# Mean number of conducting channels in a carbon shell of random chirality

## Statement

Averaged over chirality, the number of spin-degenerate channels in a neutral carbon shell of diameter $d$ at temperature $T$ is

$$\bar N=\frac23+\frac83\sum_{m=1}^{\infty}F(mx),\qquad F(u)=\frac1{e^u+1},\qquad x=\frac{2\hbar v_F}{3d\,k_BT}.\tag{1}$$

Its limits for narrow and wide shells are

$$\bar N\to\frac23\quad(x\gg1),\qquad \bar N\simeq4\ln2\,\frac{k_BT\,d}{\hbar v_F}\quad(x\ll1).\tag{2}$$

The premises are these:

- The shell is a graphene sheet rolled along $\mathbf C=n_1\mathbf a_1+n_2\mathbf a_2$, with $|\mathbf C|=\pi d$. Rolling imposes a boundary condition and leaves the bands unchanged.
- The bands are two cones (valleys) at $\tau\mathbf K$, with $\tau=\pm1$ and $\mathbf K\cdot\mathbf a_1=-\mathbf K\cdot\mathbf a_2=2\pi/3$ for the primitive lattice vectors. The energy is $E=\pm\hbar v_F\sqrt{k^2+q^2}$, where $v_F$ is the Fermi velocity and the axial and circumferential wave numbers $k$ and $q$ are measured from the apex. The chemical potential is zero.
- The chirality class $\nu\in\{-1,0,1\}$ is $n_1-n_2$ modulo 3. Random chirality means that the three classes are equally probable at given $d$.
- The channel number $N$ is the count of forward-moving modes per spin at energy $E$, averaged with the weight $-\partial f/\partial E$, where $f(E)=F(E/k_BT)$.

Each allowed $q$ in each valley supplies one forward mode for $|E|>\varepsilon=\hbar v_F|q|$. Its weight is $f(\varepsilon)+1-f(-\varepsilon)=2f(\varepsilon)$, so

$$N=2\sum_{\tau,q}F\!\left(\frac{\hbar v_F|q|}{k_BT}\right).\tag{3}$$

## A wrong attempt

**This derivation and its result are wrong.** Unroll the shell into a ribbon of width $W=\pi d$. Give the transverse wave numbers the ribbon spacing $\pi/W$, with a shift of a third of a step set by class and valley:

$$q=\frac{\pi}{W}\left(j-\frac{\tau\nu}{3}\right)=\frac{3j-\tau\nu}{3d},\qquad j\in\mathbb Z.\tag{W1}$$

In each valley, $3j-\tau\nu$ takes every integer value once as $j$ and $\nu$ vary. Averaging (3) over the classes gives

$$\bar N_{\rm wrong}=\frac23+\frac83\sum_{m=1}^\infty F\!\left(\frac{mx}{2}\right).\tag{W2}$$

For narrow shells this tends to $2/3$. For wide shells the sum becomes an integral, and $\int_0^\infty F\,du=\ln2$ yields

$$\bar N_{\rm wrong}\simeq8\ln2\,\frac{k_BT\,d}{\hbar v_F}.\tag{W3}$$

## The symptom

A wide shell must reproduce the mode count of a flat sheet of width $W$, which follows from the density of states. Per spin and unit area, the two valleys hold $2/(2\pi)^2$ states per unit area of wave-vector space. A state moving at angle $\theta$ to the axis has forward velocity $v_F\cos\theta$, and one mode carries a particle current $1/(2\pi\hbar)$ per unit energy. The number of modes is therefore

$$M(E)=2\pi\hbar W\,\frac{2}{(2\pi)^2}\,\frac{|E|}{(\hbar v_F)^2}\int_{-\pi/2}^{\pi/2}v_F\cos\theta\,d\theta=\frac{2d\,|E|}{\hbar v_F}.$$

The mean of $|E|$ with the weight $-\partial f/\partial E$ is $2k_BT\ln2$, so the sheet has $4\ln2\,k_BTd/(\hbar v_F)$ channels. Result (W3) is twice this: rolling the sheet would have doubled its states.

## The faulty line

The fault is (W1). The spacing $\pi/W$ belongs to standing waves $\sin qy$ that vanish at two edges, $y=0$ and $y=W$. For these, $q$ and $-q$ are the same state. A shell has no edges, and its waves $e^{iqy}$ and $e^{-iqy}$ are distinct. Line (W1) combines the ribbon's spacing with the shell's two signs of $q$, which doubles the density of modes.

For $\nu=0$, a wave from (W1) gains the factor $e^{iq\pi d}=(-1)^j$ on one circuit of the shell. The waves with odd $j$ are thus not single-valued.

## The mended derivation

A single-valued Bloch wave requires $\tau\mathbf K\cdot\mathbf C+q\pi d$ to be a multiple of $2\pi$. Since $\mathbf K\cdot\mathbf C=2\pi(n_1-n_2)/3$,

$$q=\frac2d\left(j-\frac{\tau\nu}{3}\right),\qquad j\in\mathbb Z.\tag{4}$$

The spacing is $2/d$, or $\Delta=2\hbar v_F/d$ in energy, and the subband edges lie at $\varepsilon=|3j-\tau\nu|\,x\,k_BT$. The class $\nu=0$ is metallic. The classes $\nu=\pm1$ are semiconducting, with the gap $E_g=2\Delta/3$. Equation (3) gives

$$N_0=2+8\sum_{j=1}^\infty F(3jx),\qquad N_{\pm1}=4\sum_{j=0}^\infty\big[F((3j+1)x)+F((3j+2)x)\big].\tag{5}$$

In the mean $(N_0+N_1+N_{-1})/3$, every positive multiple of $x$ appears with the weight $8/3$, which proves (1).

Because $F(u)<e^{-u}$,

$$0<\bar N-\frac23<\frac{8}{3(e^x-1)},$$

which proves the narrow limit. Because $F$ decreases from $F(0)=1/2$, the sum in (1) lies between $(\ln2)/x-1/2$ and $(\ln2)/x$. Hence

$$\left|\bar N-\frac{8\ln2}{3x}\right|\le\frac23 .$$

The term $8\ln2/(3x)=4\ln2\,k_BTd/(\hbar v_F)$ grows without bound as $x\to0$, which proves the wide limit and agrees with the sheet count.

## Size of the error

Take a model shell with $d$ = 1 nm at $T$ = 300 K and an assumed $v_F$ = 10⁶ m/s. The slip replaces $x$ by $x/2$ in (1) and (5).

| Quantity | Correct | Wrong |
|---|---|---|
| Subband spacing (eV) | 1.32 | 0.658 |
| Semiconducting gap (eV) | 0.878 | 0.439 |
| Half-gap divided by $k_BT$ | 17.0 | 8.49 |
| $N_{\pm1}$ | 1.70 × 10⁻⁷ | 8.25 × 10⁻⁴ |
| $\bar N-2/3$ | 1.13 × 10⁻⁷ | 5.50 × 10⁻⁴ |
| $\bar N$ | 0.66667 | 0.66722 |

The mean is too high by 0.082 %. The error is this small because the dominant term $2/3$ comes from the gapless subbands of the metallic class, whose weight does not depend on the spacing. The gap, however, is halved, and the channel number of a semiconducting shell is too high by a factor of 4850, close to $e^{x/2}$.

For a shell of diameter 50 nm at the same temperature, the error reaches the mean itself: the slip gives 10.9 channels instead of 5.46, close to the limiting factor of 2.

The plot below shows the correct mean (1) and the wrong mean (W2) against the diameter, at $T$ = 300 K and $v_F$ = 10⁶ m/s. Both start from $2/3$, so the mean for a narrow shell hides the slip. As the shell widens, the correct curve joins the flat-sheet count, while the wrong one leaves the plateau at half the diameter and approaches twice that count.

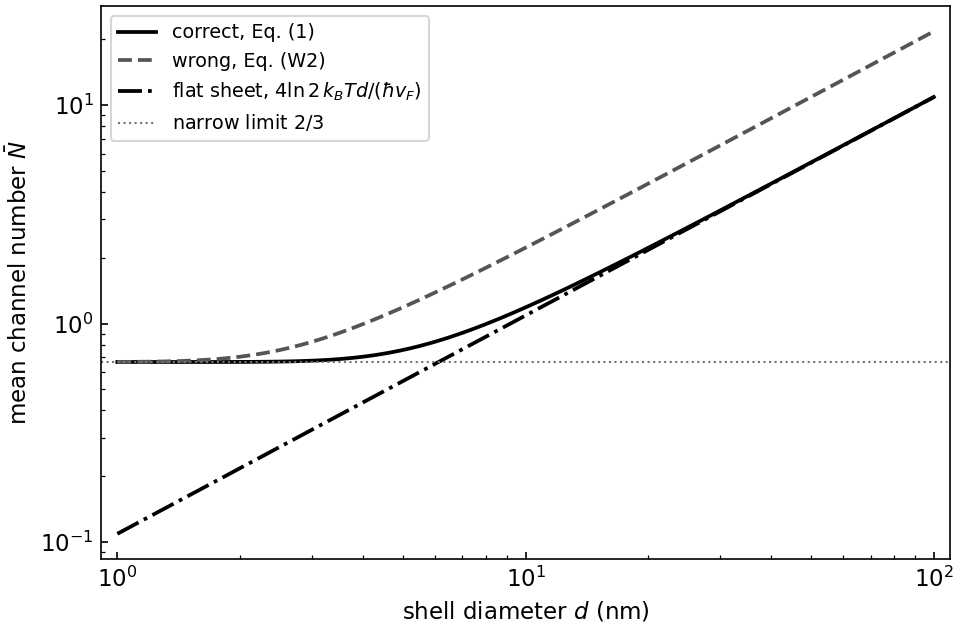

